S-uncoupling in doublet states: the Hill–Van Vleck formula

In a doublet state of a diatomic molecule with orbital angular momentum about the internuclear axis, two terms of the Hamiltonian act on the electron spin. The spin–orbit term is diagonal in the projection of the spin on the axis. The rotational energy contains a term, the S-uncoupling operator, that changes this projection. We derive the energies and wavefunctions that result from both terms together, and obtain Hund's cases (a) and (b) as their limits.

1. Premises and conventions

Angular momenta are measured in units of ħ. Energies are divided by hc and so expressed as wavenumbers. The total angular momentum is J = R + L + S, where R belongs to the rotation of the nuclei, L to the orbital motion of the electrons and S to their spin. The symbols J² and S² denote operators, with eigenvalues J(J + 1) and S(S + 1). The results hold under four premises.

(i) We treat one vibrational level of one electronic state with S = 1/2 and a positive integer Λ. The component of L along the internuclear axis has the eigenvalue λ = +Λ or −Λ, and the two electronic functions are mirror images in a plane containing the axis. The Hamiltonian is projected on this level: matrix elements to other vibrational levels and other electronic states are set to zero.

(ii) The molecule-fixed unit vectors e_x, e_y, e_z form a right-handed set, with e_z along the axis. They depend on three Euler angles, transform as vectors under the rotations generated by J, and commute with L and S. The third angle, a rotation about the axis, is redundant for a linear molecule. The physical states are selected by the condition R_z = 0, since point nuclei on the axis have no angular momentum about it.

(iii) The rotational energy is B(R_x² + R_y²). The constant B = ħ⟨1/r²⟩/(4πcμ) is positive; μ is the reduced mass, r is the internuclear distance, and the average is taken over the vibrational level.

(iv) Within the level the spin–orbit energy is A L_z S_z, with a constant A of either sign. The model contains no spin–rotation interaction, nuclear spin or external field.

With R = J − L − S the Hamiltonian is

H = B[(J_x − L_x − S_x)² + (J_y − L_y − S_y)²] + A L_z S_z.   (1)

Let Σ = ±1/2 and Ω be the eigenvalues of S_z and J_z. The condition R_z = 0 then reads

Ω = λ + Σ.   (2)

We use the basis |λ, Σ; J, Ω, M⟩, where M is the projection of J on a space-fixed axis. It is called the case (a) basis. Since H is invariant under overall rotation, it is diagonal in J and M and its elements do not depend on M. The label M is dropped from here on.

2. Ladder operators in the molecular frame

The molecule-fixed components J_α = e_α·J, with α = x, y, z, contain the moving axes, so their commutators have to be worked out. Let k, l, m label space-fixed components, with repeated labels summed. By premise (ii),

[J_k, e_βl] = i ε_klm e_βm,

where ε_klm is the antisymmetric symbol. The scalar product J_α is invariant under overall rotation and therefore commutes with each space-fixed component J_l. In the commutator of J_α with J_β = e_βl J_l, the contribution that remains comes from the factor e_βl:

[J_α, J_β] = e_αk [J_k, e_βl] J_l = i ε_klm e_αk e_βm J_l = −i (e_α × e_β)·J.

For right-handed axes this gives

[J_x, J_y] = −i J_z, and cyclically.   (3)

The sign is opposite to that of the space-fixed components. The components S_α = e_α·S and L_α = e_α·L keep the normal sign, because S and L commute with the axes. They are also scalars under overall rotation, so they commute both with J_l and with e_βl, and hence with J_β. The three sets J_α, L_α and S_α thus commute with one another.

Define J₊ = J_x + iJ_y and J₋ = J_x − iJ_y, and likewise L₊, L₋, S₊ and S₋. Equation (3) gives

[J_z, J₊] = −J₊,   [J_z, J₋] = +J₋,

J₋J₊ = J_x² + J_y² + i[J_x, J_y] = J² − J_z² + J_z.

The first line shows that J₊ lowers Ω by one and J₋ raises it. The second gives the squared norm of J₊|J, Ω⟩ as J(J + 1) − Ω(Ω − 1). We choose the phases of the basis so that the ladder elements are real and positive:

J₊|J, Ω⟩ = √[J(J + 1) − Ω(Ω − 1)] |J, Ω − 1⟩,   (4)

with Ω running from −J to J. The elements of J₋ follow by Hermitian conjugation. For the spin, with its normal commutation rules, S₋ turns Σ = +1/2 into Σ = −1/2 with coefficient 1, and S₊ does the reverse.

3. The Hamiltonian matrix

For two commuting sets of components, 2(J_x S_x + J_y S_y) = J₊S₋ + J₋S₊, and the same identity holds for the other pairs. Expanding the squares in (1) gives

H = A L_z S_z + B(J² − J_z²) + B(S² − S_z²) + B(L_x² + L_y²)
  − B(J₊S₋ + J₋S₊) − B(J₊L₋ + J₋L₊) + B(L₊S₋ + L₋S₊).   (5)

The last two terms change λ by one unit. The two values of λ in the level differ by 2Λ, which is at least 2, so these terms have no elements within the level and drop out by premise (i). The operator L_x² + L_y² commutes with L_z and acts on neither the spin nor the rotation. By reflection symmetry its expectation value is the same for both signs of λ. It adds a constant, which we absorb, together with the electronic and vibrational energy, in the origin of the energy scale.

The one remaining off-diagonal term is the S-uncoupling operator

H_SU = −B(J₊S₋ + J₋S₊).   (6)

The product J₊S₋ lowers both Ω and Σ by one, and J₋S₊ raises both. The operator therefore obeys the selection rules ΔJ = 0, Δλ = 0 and ΔΩ = ΔΣ = ±1, and it preserves condition (2).

Since λ is conserved, take first λ = +Λ. For a given J the basis states are

|+⟩ with Σ = +1/2 and Ω = Λ + 1/2,

|−⟩ with Σ = −1/2 and Ω = Λ − 1/2.

Because J ≥ |Ω|, both exist for J ≥ Λ + 1/2, and we call the resulting levels paired. For J = Λ − 1/2 the state |−⟩ has no partner and gives an unpaired level. Introduce the abbreviations

q = J + 1/2,   X = q² − Λ²,   Y = A/B,   δ = (Y − 2)Λ/2.   (7)

With S(S + 1) = 3/4 and Σ² = 1/4, the diagonal elements of (5) are

AΛΣ + B[J(J + 1) − (Λ + Σ)² + 1/2].

Inserting J(J + 1) = q² − 1/4 and (Λ + Σ)² = Λ² + 2ΛΣ + 1/4 reduces this to BX + (A − 2B)ΛΣ, so that

⟨+|H|+⟩ = B(X + δ),   ⟨−|H|−⟩ = B(X − δ).   (8)

The diagonal elements differ by (A − 2B)Λ. The part −2BΛ comes from the term −BΩ² of the rotational energy.

For the off-diagonal element, apply (4) with Ω = Λ + 1/2. The quantity under the root is

J(J + 1) − (Λ + 1/2)(Λ − 1/2) = (J + 1/2)² − Λ² = X,

and therefore

⟨−|H|+⟩ = ⟨+|H|−⟩ = −B√[(J + 1/2)² − Λ²] = −B√X.   (9)

Its sign reflects the phase convention of (4). The eigenvalues depend on its square and are independent of that convention.

For λ = −Λ, take the states in which λ, Σ and Ω are all reversed. The diagonal elements depend on λΣ, Σ² and Ω², which are unchanged. Equation (4) with Ω = −Λ + 1/2 again gives √X. The matrix is thus the same, and in this model each level is doubly degenerate in λ in addition to its (2J + 1)-fold degeneracy in M.

4. Energies and wavefunctions

The term values F of the paired levels are the roots of the secular equation formed from (8) and (9):

(BX + Bδ − F)(BX − Bδ − F) − B²X = 0.

This is (F − BX)² = B²(δ² + X), with the solutions

F = B(X ± W),   W = √(δ² + X).   (10)

By (7), and since (Y − 2)² − 4 = Y(Y − 4),

W² = (Y − 2)²Λ²/4 + q² − Λ² = q² + Y(Y − 4)Λ²/4.   (11)

Substitution in (10) gives the Hill–Van Vleck formula,

F(J) = B[(J + 1/2)² − Λ²] ± (B/2)√[4(J + 1/2)² + Y(Y − 4)Λ²].   (12)

We call the lower root F₁ and the upper root F₂. For paired levels X is positive, so their separation 2BW is at least 2B√X, the value it takes at Y = 2. Two levels of the same J therefore do not cross as Y is varied.

For the unpaired level q = Λ and X = 0. Its energy is the second diagonal element in (8):

F(J = Λ − 1/2) = −Bδ = BΛ − AΛ/2.   (13)

Here W = |δ|, so just one of the two roots in (12) is a level of the molecule. It is the upper root when Y < 2 and the lower root when Y > 2; at Y = 2 the roots coincide.

To find the wavefunctions of the paired levels, define an angle θ between 0 and π by

cos θ = δ/W,   sin θ = √X/W.   (14)

In the basis |+⟩, |−⟩ the matrix is then BX times the unit matrix plus BW(σ_z cos θ − σ_x sin θ), where σ_x and σ_z are Pauli matrices. The matrix in parentheses sends the column (cos(θ/2), −sin(θ/2)) to

(cos θ cos(θ/2) + sin θ sin(θ/2), −sin θ cos(θ/2) + cos θ sin(θ/2)),

which by the addition theorems is the same column. This column belongs to the eigenvalue +1, and the orthogonal column belongs to −1. Hence

|F₂⟩ = cos(θ/2)|+⟩ − sin(θ/2)|−⟩,
|F₁⟩ = sin(θ/2)|+⟩ + cos(θ/2)|−⟩.   (15)

The weight of Ω = Λ + 1/2 in the lower level is sin²(θ/2) = (1 − δ/W)/2. The mean projection of the spin on the axis is

⟨S_z⟩ = −δ/(2W) in F₁,   ⟨S_z⟩ = +δ/(2W) in F₂.   (16)

At fixed Y, W increases without bound with J while δ stays constant. The mean projection therefore tends to zero and the two values of Ω approach equal weights. This is the uncoupling of the spin from the axis by rotation.

5. The limit of case (a)

Case (a) is the limit in which Σ and Ω are good quantum numbers. By (14) it requires X ≪ δ², that is,

2B√X ≪ |A − 2B|Λ.

The smaller of the two weights in (15) is then (1 − |δ|/W)/2, which is X/(4δ²) to leading order. For X < δ² the binomial series gives

W = |δ| + X/(2|δ|) − X²/(8|δ|³) + …

The level that is mainly |+⟩ is the upper one for δ > 0 and the lower one for δ < 0. Labelling the levels by their dominant Ω thus removes the absolute values:

F(Ω = Λ ± 1/2) = ±(A − 2B)Λ/2 + B_eff X ∓ B⁴X²/[(A − 2B)³Λ³] + …,   (17)

B_eff = B[1 ± B/((A − 2B)Λ)].   (18)

Since X differs from J(J + 1) by a constant, B_eff is the effective rotational constant of each spin component. For |Y| ≫ 2 it becomes

B_eff ≈ B[1 ± B/(AΛ)],   (19)

with the upper sign for Ω = Λ + 1/2. For either sign of A, the component of higher energy has the larger effective constant, and the mean of the two constants in (18) is B. The term in X² in (17) shows that S-uncoupling bends the two rotational ladders in opposite senses, although B itself is constant.

6. The limit of case (b)

Case (b) is the limit in which N = J − S, the angular momentum without the spin, has a good quantum number. The operator N² has eigenvalues N(N + 1) and is given by

N² = J² + S² − 2J_z S_z − (J₊S₋ + J₋S₊).

Its diagonal elements are J(J + 1) + 3/4 − 2ΩΣ = q² − 2ΛΣ, and its off-diagonal element is −√X. Comparison with (8) and (9) shows that, for λ = +Λ,

H = B(N² − Λ²) + AΛS_z.   (20)

The S-uncoupling operator is now contained in N², and the spin–orbit term is the one that mixes different values of N.

At Y = 0, equation (11) gives W = q, and the roots are B[q(q − 1) − Λ²] and B[q(q + 1) − Λ²]. Both have the form

F = B[N(N + 1) − Λ²],   (21)

with N = J − 1/2 for F₁ and N = J + 1/2 for F₂. Apart from the constant −BΛ², this is the ladder BN(N + 1). The unpaired level (13) has the energy BΛ, which is (21) with N = Λ. Each N ≥ Λ thus carries two degenerate levels, J = N + 1/2 and J = N − 1/2.

The mixing angle θ₀ at Y = 0 obeys cos θ₀ = −Λ/q and sin θ₀ = √X/q. With the half-angle formulas, (15) becomes

|N = J + 1/2⟩ = √[(q − Λ)/(2q)] |+⟩ − √[(q + Λ)/(2q)] |−⟩,
|N = J − 1/2⟩ = √[(q + Λ)/(2q)] |+⟩ + √[(q − Λ)/(2q)] |−⟩.   (22)

Because levels of the same J do not cross, each can keep its label N when Y differs from zero. By (15), its overlap with the state of the other N has the magnitude |sin((θ − θ₀)/2)|. The weight of that state is

w = (1 − cos θ cos θ₀ − sin θ sin θ₀)/2 = [1 − (X − δΛ)/(qW)]/2.

Since X − δΛ = q² − YΛ²/2,

w = [1 − (q² − YΛ²/2)/(qW)]/2.   (23)

As J grows, W/q tends to 1 and w tends to zero. Under the stated premises, case (b) is therefore reached at high J for any fixed Y.

For small Y, write (11) as W = q√(1 + ε) with ε = −YΛ²/q² + Y²Λ²/(4q²). Using √(1 + ε) = 1 + ε/2 − ε²/8 + … and collecting powers of Y gives

W = q − YΛ²/(2q) + Y²Λ²X/(8q³) + …   (24)

For paired levels the branch points of W lie at Y = 2 ± 2i√X/Λ, whose modulus is 2q/Λ, so the series converges for |Y| < 2q/Λ. For the unpaired level with Y < 2, its first two terms equal W = |δ| and the rest vanish. The condition |Y| < 2 thus suffices for all levels.

The level F₁ with label N has q = N + 1, and the level F₂ with the same label has q = N. Inserting (24) in (10) gives

F₁(N) = B[N(N + 1) − Λ²] + AΛ²/[2(N + 1)] − A²Λ²[(N + 1)² − Λ²]/[8B(N + 1)³] + …,

F₂(N) = B[N(N + 1) − Λ²] − AΛ²/(2N) + A²Λ²(N² − Λ²)/(8BN³) + …   (25)

The terms linear in A are the expectation values of AΛS_z in the states (22), for which ⟨S_z⟩ is +Λ/(2q) in F₁ and −Λ/(2q) in F₂.

Define the spin splitting at fixed N as ΔF = F₁(N) − F₂(N). Writing W(q) for the positive root of (11), we obtain from (10)

ΔF = B[2N + 1 − W(N + 1) − W(N)].   (26)

This holds for N > Λ at any Y, and for N = Λ when Y < 2. To first order in A it is

ΔF ≈ AΛ²(2N + 1)/[2N(N + 1)].   (27)

By (11), W(q) − q has the sign of Y(Y − 4). Within the range of (26), the level J = N + 1/2 therefore lies above J = N − 1/2 when 0 < Y < 4, and below it when Y < 0 or Y > 4. At large q the difference W(q) − q approaches Y(Y − 4)Λ²/(8q), so that N ΔF tends to A(1 − Y/4)Λ². The splitting thus falls off as 1/N.

7. Two values of A with the same paired levels

Equation (12) can be inverted. The mean of F₁ and F₂ at the same J is BX, which increases by 2B(J + 1) from J to J + 1. The means therefore fix B and the energy origin. The separation of the two levels obeys (F₂ − F₁)² = 4B²X + (A − 2B)²Λ², so that

A = 2B ± (1/Λ)√[(F₂ − F₁)² − 4B²X].   (28)

The two solutions are related by Y → 4 − Y. This replacement reverses δ and leaves all paired energies unchanged. It does change the wavefunctions, since θ goes into π − θ. At Y = 4, for example, the paired levels follow (21), yet (23) gives w = Λ²/q², so they are not eigenstates of N². The unpaired level (13) changes from −Bδ to +Bδ under the replacement, and its position decides between the two solutions.

8. Numerical illustration: a ²Δ state close to case (b)

Take a model for the A ²Δ state of a CH radical in a process plasma, with Λ = 2 and the assumed round parameters B = 15 cm⁻¹ and A = −1 cm⁻¹. The numbers below are those of this model. Equation (7) gives Y = −0.0667 and δ = −2.067. Since |Y| < 2, the expansion (24) applies to all levels. The unpaired level, J = 3/2, belongs to the F₂ series with N = 2 and lies at 31.00 cm⁻¹.

The first paired levels have J = 5/2, for which q = 3 and X = 5. By (8), the diagonal elements are 44.00 cm⁻¹ for Ω = 5/2 and 106.00 cm⁻¹ for Ω = 3/2. The S-uncoupling element (9) is -33.54 cm⁻¹. Already here X exceeds δ² = 4.27, so the case (a) series (17) converges for none of the paired levels. With W = 3.0448, equation (12) gives

F₁ = 29.33 cm⁻¹ (N = 2),   F₂ = 120.67 cm⁻¹ (N = 3).

The lower level has the weight 0.839 in Ω = 5/2 and 0.161 in Ω = 3/2, compared with 5/6 and 1/6 for the pure case (b) state (22). By (23), its weight in N = 3 is w = 6.66 × 10⁻⁵. The admixture of the other N is more than a thousand times smaller than the admixture of the other Ω.

The table lists the term values from (12), the splitting (26) and its first-order form (27), all in cm⁻¹.

N | F₁ (J = N + 1/2) | F₂ (J = N − 1/2) | ΔF from (26) | ΔF from (27)
2 | 29.327 | 31.000 | -1.673 | -1.667
3 | 119.494 | 120.673 | -1.179 | -1.167
4 | 239.594 | 240.506 | -0.912 | -0.900
6 | 569.710 | 570.338 | -0.628 | -0.619
10 | 1589.815 | 1590.203 | -0.388 | -0.382

The splitting is negative, as required for Y < 0. In every row the first-order form lies within 2 percent of (26), and the second-order terms of (25) bring the agreement to better than one part in a thousand.

The second solution of (28) is A = 61.0 cm⁻¹, or Y = 4.067. It reproduces every paired term value in the table, but its J = 5/2 levels have w = 0.453, and it places the J = 3/2 level at -31.00 cm⁻¹. The two parameter sets are distinguished by this one level, whose position differs between them by 62.00 cm⁻¹.

As Y is varied at fixed Λ = 2 and B = 15 cm⁻¹, the paired levels F₁ and F₂ with J = 5/2 trace the two branches of an avoided crossing, plotted here together with the unpaired level J = 3/2. The branches are symmetric about Y = 2, where their separation has its smallest value, 2B√X = 67.08 cm⁻¹, so they give the same term values at the two marked solutions, Y = −0.0667 and Y = 4.067. The unpaired level falls linearly with Y and tells the two apart.

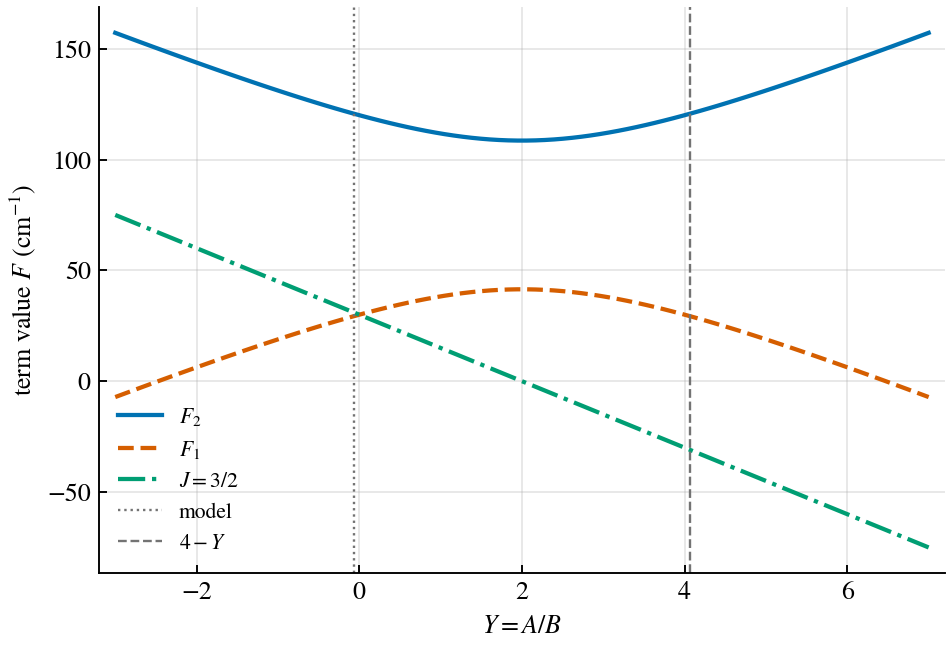

